Dear colleague,

The Stokes shift of a dye, the wavenumber of its absorption band minus that of its fluorescence band, is a linear function of one combination of the solvent's permittivity and refractive index, provided that the following four premises hold.

(i) The molecule is a point dipole at the centre of an empty sphere of radius a, the Onsager cavity. Its dipole moment is μ_g in the ground state and μ_e in the excited state. Neither moment responds to a field, so the solute is non-polarisable. The molecule keeps its orientation, and a is the same in both states and in all solvents.

(ii) The solvent is a linear, isotropic, uniform continuum of static relative permittivity ε. Its polarisation has a fast, electronic part and a slow, orientational part, which is classical. The fast part follows the dipole at once and by itself gives the relative permittivity n², where n is the refractive index and 1 ≤ n² ≤ ε.

(iii) The slow part is frozen during a transition (the Franck–Condon principle). Before each transition, whether absorption or emission, it is in thermal equilibrium with the initial state at temperature T.

(iv) Absorption and emission connect the same two electronic states, with a constant transition dipole. One harmonic vibration, of wavenumber ν_v in both states and with Huang–Rhys factor S, is coupled to the transition. Neither ν_v nor S depends on the solvent, and each transition starts from the lowest vibrational level.

I use SI units and write ν for a wavenumber, so that a photon has the energy hcν. Dipoles and fields are vectors, the square of a vector is its scalar product with itself, and Δμ = μ_e − μ_g is a vector difference. I abbreviate κ = 1/(4πε₀a³).

Problem 1. The reaction field

A dipole μ polarises the solvent, and the polarised solvent produces a field R at the dipole. Find R at equilibrium.

Solution. Take the polar axis along μ, and let μ, μ′ and R stand here for components along that axis. The potential must satisfy Laplace's equation away from the dipole and the wall, approach the bare dipole potential at the centre, and vanish at infinity. These conditions are met by

φ_in = μ cos θ/(4πε₀r²) − R r cos θ for r < a,

φ_out = μ′ cos θ/(4πε₀r²) for r > a.

The second term of φ_in describes a uniform field R. At the wall the potential is continuous, and so is the normal component of the displacement, which means ∂φ_in/∂r = ε ∂φ_out/∂r. The two conditions read

κμ − R = κμ′,

2κμ + R = 2εκμ′.

Adding them gives μ′ = 3μ/(2ε + 1), and the first then gives R = κμ(2ε − 2)/(2ε + 1). By the uniqueness theorem of electrostatics this is the solution. In vector form,

R = 2κ f(ε) μ, with f(x) = (x − 1)/(2x + 1). (1)

Since f(x) = 1/2 − 3/[2(2x + 1)], the function f rises steadily from 0 at x = 1 towards 1/2. The reaction field is thus parallel to the dipole and stays bounded however large ε becomes.

Problem 2. The field when the solvent lags behind

Let the solvent reach equilibrium with a dipole m. Then change the dipole from m to μ while the slow polarisation is frozen. Find the reaction field.

Solution. In the solvent the displacement is ε₀n²E + P_slow, where E is the electric field and P_slow the slow polarisation. With P_slow fixed, a change δE of the field changes the displacement by ε₀n² δE. The changes therefore obey the equations of Problem 1, with n² in place of ε and with the source μ − m. Define

g_stat = 2κ f(ε), g_fast = 2κ f(n²), g_slow = g_stat − g_fast.

Adding the change of the reaction field to its initial value g_stat m, we get

R = g_stat m + g_fast (μ − m) = g_fast μ + g_slow m. (2)

The vector m now serves as a solvent coordinate: it is the dipole with which the frozen polarisation would be in equilibrium. Its coefficient is g_slow = 2κΔf, where

Δf = f(ε) − f(n²) = (ε − 1)/(2ε + 1) − (n² − 1)/(2n² + 1). (3)

Over a common denominator, Δf = 3(ε − n²)/[(2ε + 1)(2n² + 1)]. It is therefore zero for ε = n² and positive for ε > n².

Problem 3. The free energy out of equilibrium

Find the solvation free energy G(μ, m) of a dipole μ when the solvent coordinate has the value m.

Solution. The free energy is the reversible work of preparing the state at constant temperature. Beyond the work needed in vacuum, changing the dipole by dμ in the reaction field R costs −R·dμ. Prepare the state in two steps, each described by a parameter t that runs from 0 to 1.

First let the dipole grow as tm, with the whole solvent in equilibrium. By (1) the field is g_stat tm, and the work is

W₁ = −∫₀¹ g_stat t m² dt = −½ g_stat m².

Next freeze the slow polarisation and change the dipole as m + td, where d = μ − m. The fast polarisation follows reversibly. By (2) the field is g_stat m + g_fast td, and the work is

W₂ = −∫₀¹ (g_stat m + g_fast td)·d dt = −g_stat m·d − ½ g_fast d².

Add the two and use μ² = m² + 2(m·d) + d² to eliminate m² + 2(m·d):

G(μ, m) = −½ g_stat μ² + ½ g_slow (μ − m)². (4)

The first term is the equilibrium solvation free energy. The second is the cost of a slow polarisation that does not match the dipole. For Δf > 0, G is a paraboloid in m with its minimum at m = μ and a curvature that is independent of μ.

Problem 4. The vertical transitions

Leave the vibration aside for the moment. Find the photon energy at a given m, and evaluate it at the equilibrium coordinates of the two states.

Solution. Let ν₀ be the wavenumber of the 0–0 transition in vacuum. The two states have the free energies G(μ_g, m) and hcν₀ + G(μ_e, m). A transition leaves the orientational configuration, and hence its entropy, unchanged, so the photon energy U(m) is the difference of these two free energies. From (4) and the identity

(μ_e − m)² − (μ_g − m)² = (Δμ)² − 2Δμ·(m − μ_g)

we obtain

U(m) = ΔG + λ − g_slow Δμ·(m − μ_g). (5)

Here ΔG is the difference between the two minima and λ is the solvent reorganisation energy:

ΔG = hcν₀ − κ f(ε)(μ_e² − μ_g²), (6)

λ = ½ g_slow (Δμ)² = κΔf (Δμ)². (7)

At the ground-state minimum, m = μ_g, the last term of (5) vanishes. At the excited-state minimum, m = μ_e, it equals −2λ. Hence

U(μ_g) = ΔG + λ, U(μ_e) = ΔG − λ.

The two energies differ by 2λ. By (4), the solvent gives up the free energy λ as it relaxes after absorption, and λ again as it relaxes after emission.

Problem 5. From transition energies to bands

Include the thermal spread of m and the vibration. Find the shapes and the positions of the two bands.

Solution. By a line shape I mean the normalised distribution of transition wavenumbers, and by the position of a band I mean the centroid of its line shape. By the golden rule, with n taken as constant across a band, you obtain the line shape from your absorbance by dividing by ν, and from your photon count per unit wavenumber by dividing by ν³, and then normalising.

In the initial state, of dipole μ_i, the coordinate m has the Boltzmann weight

exp[−g_slow (m − μ_i)²/(2k_BT)].

Each component of m is thus Gaussian, with variance k_BT/g_slow, and the mean of m is μ_i. Because (5) is linear in m, the photon energy is Gaussian too. Its mean is U(μ_i), and its variance is

g_slow² (Δμ)² k_BT/g_slow = 2λk_BT.

In wavenumbers the standard deviation, the same for both bands, is

σ = √(2λk_BT)/(hc). (8)

The vibration splits each band into a progression. For displaced harmonic oscillators of equal frequency, the Franck–Condon factor from the lowest level to level v = 0, 1, 2, … is the Poisson weight p_v = exp(−S) S^v/v!. Its mean is

Σ v p_v = S exp(−S) Σ S^(v−1)/(v − 1)! = S,

where the second sum starts at v = 1. The v quanta left in the molecule add to the energy of an absorbed photon and subtract from that of an emitted one. The absorption band is therefore a sum of Gaussians of width σ and weights p_v, centred at the energies ΔG + λ + v hcν_v. The fluorescence band is its mirror image about ΔG, with centres at ΔG − λ − v hcν_v. For Δf = 0 the Gaussians shrink to sharp lines. The centroids are

hcν_abs = ΔG + λ + S hcν_v,

hcν_fl = ΔG − λ − S hcν_v. (9)

Problem 6. The Lippert–Mataga equation

Find how the Stokes shift and the midpoint of the two bands depend on the solvent. What can you learn about the molecule from a series of solvents?

Solution. In the difference of the two lines of (9), ΔG cancels. Inserting (7) for λ gives the Lippert–Mataga equation,

ν_abs − ν_fl = 2(μ_e − μ_g)² Δf/(4πε₀hc a³) + 2Sν_v, (10)

with Δf defined in (3). It holds under premises (i) to (iv). A plot of the Stokes shift against Δf is a straight line with the solvent-independent intercept 2Sν_v and the slope

A = 2(Δμ)²/(4πε₀hc a³).

The slope cannot be negative, and it yields

|Δμ| = √(2πε₀hc a³A). (11)

Since A contains the molecule through the ratio (Δμ)²/a³, you have to supply the radius separately, and the inferred |Δμ| scales as a^(3/2). The slope is also unchanged when μ_g and μ_e are exchanged, so it does not tell you which state is the more polar.

That information is in the sum of the two lines of (9), from which λ and the vibration cancel. With (6),

(ν_abs + ν_fl)/2 = ν₀ − B f(ε), B = (μ_e² − μ_g²)/(4πε₀hc a³). (12)

The midpoint falls with rising ε if the excited state has the larger moment. Suppose further that the two moments point the same way, and let μ_g and μ_e denote their magnitudes, unequal and non-zero. Then 2B/A = (μ_e + μ_g)/(μ_e − μ_g), and so

μ_e/μ_g = (2B + A)/(2B − A).

For such moments the two slopes give you the ratio without any value of a.

Problem 7. Emission before the solvent has relaxed

Drop the equilibrium before emission from premise (iii). Let the excited population decay with a constant lifetime τ_F, and let the excitation be broad enough to select no particular m. Let the solvent be a Debye dielectric with relaxation time τ_D: for fields varying in time t as exp(st), its permittivity is

ε(s) = n² + (ε − n²)/(1 + sτ_D).

Find the Stokes shift of the time-integrated fluorescence.

Solution. In the quasi-static treatment, (1) holds with ε(s) in place of ε. The common-denominator form of (3) gives

f(ε(s)) − f(n²) = 3(ε − n²)/{(2n² + 1)[2ε + 1 + (2n² + 1)sτ_D]} = Δf/(1 + sτ_R),

where

τ_R = τ_D (2n² + 1)/(2ε + 1). (13)

The reaction field is then g_fast μ + g_slow μ/(1 + sτ_R). Comparison with (2) shows that (1 + sτ_R)m = μ, so the mean solvent coordinate obeys

τ_R dm/dt = μ − m.

After excitation at t = 0 the dipole is μ_e and the mean of m starts from μ_g, so m(t) = μ_e − Δμ exp(−t/τ_R). By (5) the mean gap is

U(t) = ΔG − λ + 2λ exp(−t/τ_R).

The time-integrated line shape weights each instant with the normalised population exp(−t/τ_F)/τ_F. With this weight the average of exp(−t/τ_R) is τ_R/(τ_F + τ_R). The absorption band is unchanged, and therefore

ν_abs − ν_fl = AΔf τ_F/(τ_F + τ_R) + 2Sν_v. (14)

Incomplete relaxation lowers the solvent part of the shift by the fraction τ_R/(τ_F + τ_R). Equation (10) is recovered as τ_R/τ_F tends to zero.

Problem 8. A model of Prodan in alkanes, acetone and alcohols

Represent Prodan by a model dye with these assumed parameters: moments pointing the same way, with μ_g = 5 D and μ_e = 13 D (D is the debye), a = 0.45 nm, ν₀ = 29000 cm⁻¹, ν_v = 1400 cm⁻¹ and S = 1.5. Represent the liquids at T = 300 K by five model solvents with these assumed constants:

alkane 1: ε = n² = 1.9
alkane 2: ε = n² = 2.1
acetone: ε = 20, n² = 1.8
alcohol 1: ε = 10, n² = 2.0
alcohol 2: ε = 30, n² = 1.8

The names are labels from here on, and all results belong to the model and not to the real substances. Find the band positions, the Stokes shifts and the solvent broadening in acetone. Then find the effect of incomplete relaxation in alcohol 1, for assumed times τ_D = 500 ps and τ_F = 3 ns.

Solution. The moment changes by |Δμ| = 8.0 D. The two slopes are A = 7071 cm⁻¹ and B = 7955 cm⁻¹, and the intercept is 2Sν_v = 4200 cm⁻¹. Equation (10) gives the Stokes shift and (12) the midpoint, and the two bands lie half a Stokes shift above and below the midpoint. With wavenumbers in cm⁻¹, the results are:

Solvent | Δf | ν_abs | ν_fl | Stokes shift
alkane 1 | 0 | 29608 | 25408 | 4200
alkane 2 | 0 | 29417 | 25217 | 4200
alcohol 1 | 0.229 | 28499 | 22683 | 5816
acetone | 0.290 | 28437 | 22190 | 6247
alcohol 2 | 0.301 | 28384 | 22052 | 6332

Both alkanes have Δf = 0, so their Stokes shift is the intercept. Their fast polarisation still enters ΔG, and both bands lie 191 cm⁻¹ lower in alkane 2 than in alkane 1.

From alkane 1 to acetone the midpoint falls by 2195 cm⁻¹, while λ/(hc) rises from zero to 1024 cm⁻¹. By (9) the two changes oppose each other in absorption and add in emission. The absorption therefore falls by 1171 cm⁻¹ and the fluorescence by the larger amount of 3219 cm⁻¹. The fluorescence wavelength 1/ν_fl moves from 394 nm to 451 nm.

Alcohol 2 has the same n² as acetone and 1.5 times its permittivity, yet its Stokes shift is larger by just 85 cm⁻¹. The reason is the saturation of f found in Problem 1: f(ε) is 0.463 for acetone and 0.475 for alcohol 2, both within a tenth of the limit 1/2.

In acetone, (8) gives σ = 653 cm⁻¹. Each vibronic line then has a full width at half maximum of σ√(8 ln 2) = 1538 cm⁻¹, which exceeds the spacing ν_v. The lines that are sharp in the model alkanes thus overlap in acetone.

For alcohol 1, (13) gives τ_R = 119 ps. By (14) the solvent part of the shift drops by 3.8 per cent, or 62 cm⁻¹, below its value for full relaxation.

Problem 9. Reading the dipole change from your spectra

Keep the five model solvents, but treat the dye's moments as unknown. Take these made-up Stokes shifts as your readings: 4300 cm⁻¹ in both alkanes, 6400 cm⁻¹ in acetone, 6700 cm⁻¹ in alcohol 1 and 7600 cm⁻¹ in alcohol 2. Find |Δμ| from the alkanes and acetone, taking the solvent as fully relaxed, and decide whether the alcohols fit the same line.

Solution. The alkanes fix the intercept. Acetone lies 2100 cm⁻¹ above it at Δf = 0.2895, so the slope is A = 7254 cm⁻¹. With a = 0.45 nm, (11) gives |Δμ| = 8.10 D. Assumed radii of 0.40 nm and 0.50 nm would turn the same slope into 6.79 D and 9.49 D, so your value of |Δμ| is defined together with its radius.

This line predicts 5958 cm⁻¹ for alcohol 1 and 6487 cm⁻¹ for alcohol 2. The readings exceed the predictions by 742 cm⁻¹ and 1113 cm⁻¹. Incomplete relaxation in the alcohols cannot supply the excess, because by (14) it lowers the shift. Nor can another choice of a, Δμ, S or ν_v fit all five readings: alcohol 1 has a smaller Δf than acetone but a larger reading, whereas the slope of (10) cannot be negative.

Had you drawn the line through the alkanes and alcohol 2 instead, you would have found |Δμ| = 9.95 D with the same radius of 0.45 nm. These readings therefore define no single dipole change, and they imply that at least one of premises (i) to (iv) fails across the five solvents.

The plot below shows the made-up readings against Δf, with the lines of the form (10) drawn from the alkanes through acetone and through alcohol 2, which for a = 0.45 nm correspond to |Δμ| = 8.10 D and 9.95 D. Alcohol 1, at Δf = 0.229, lies close to the steeper line. Acetone lies far below that line although its Δf is between those of the two alcohols, so no straight line passes through all the readings.

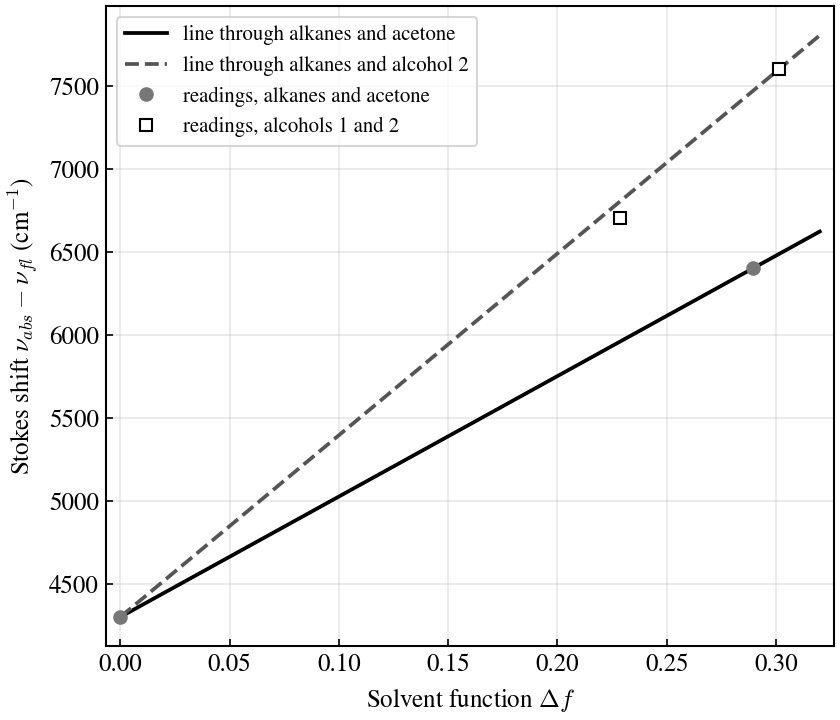

With best regards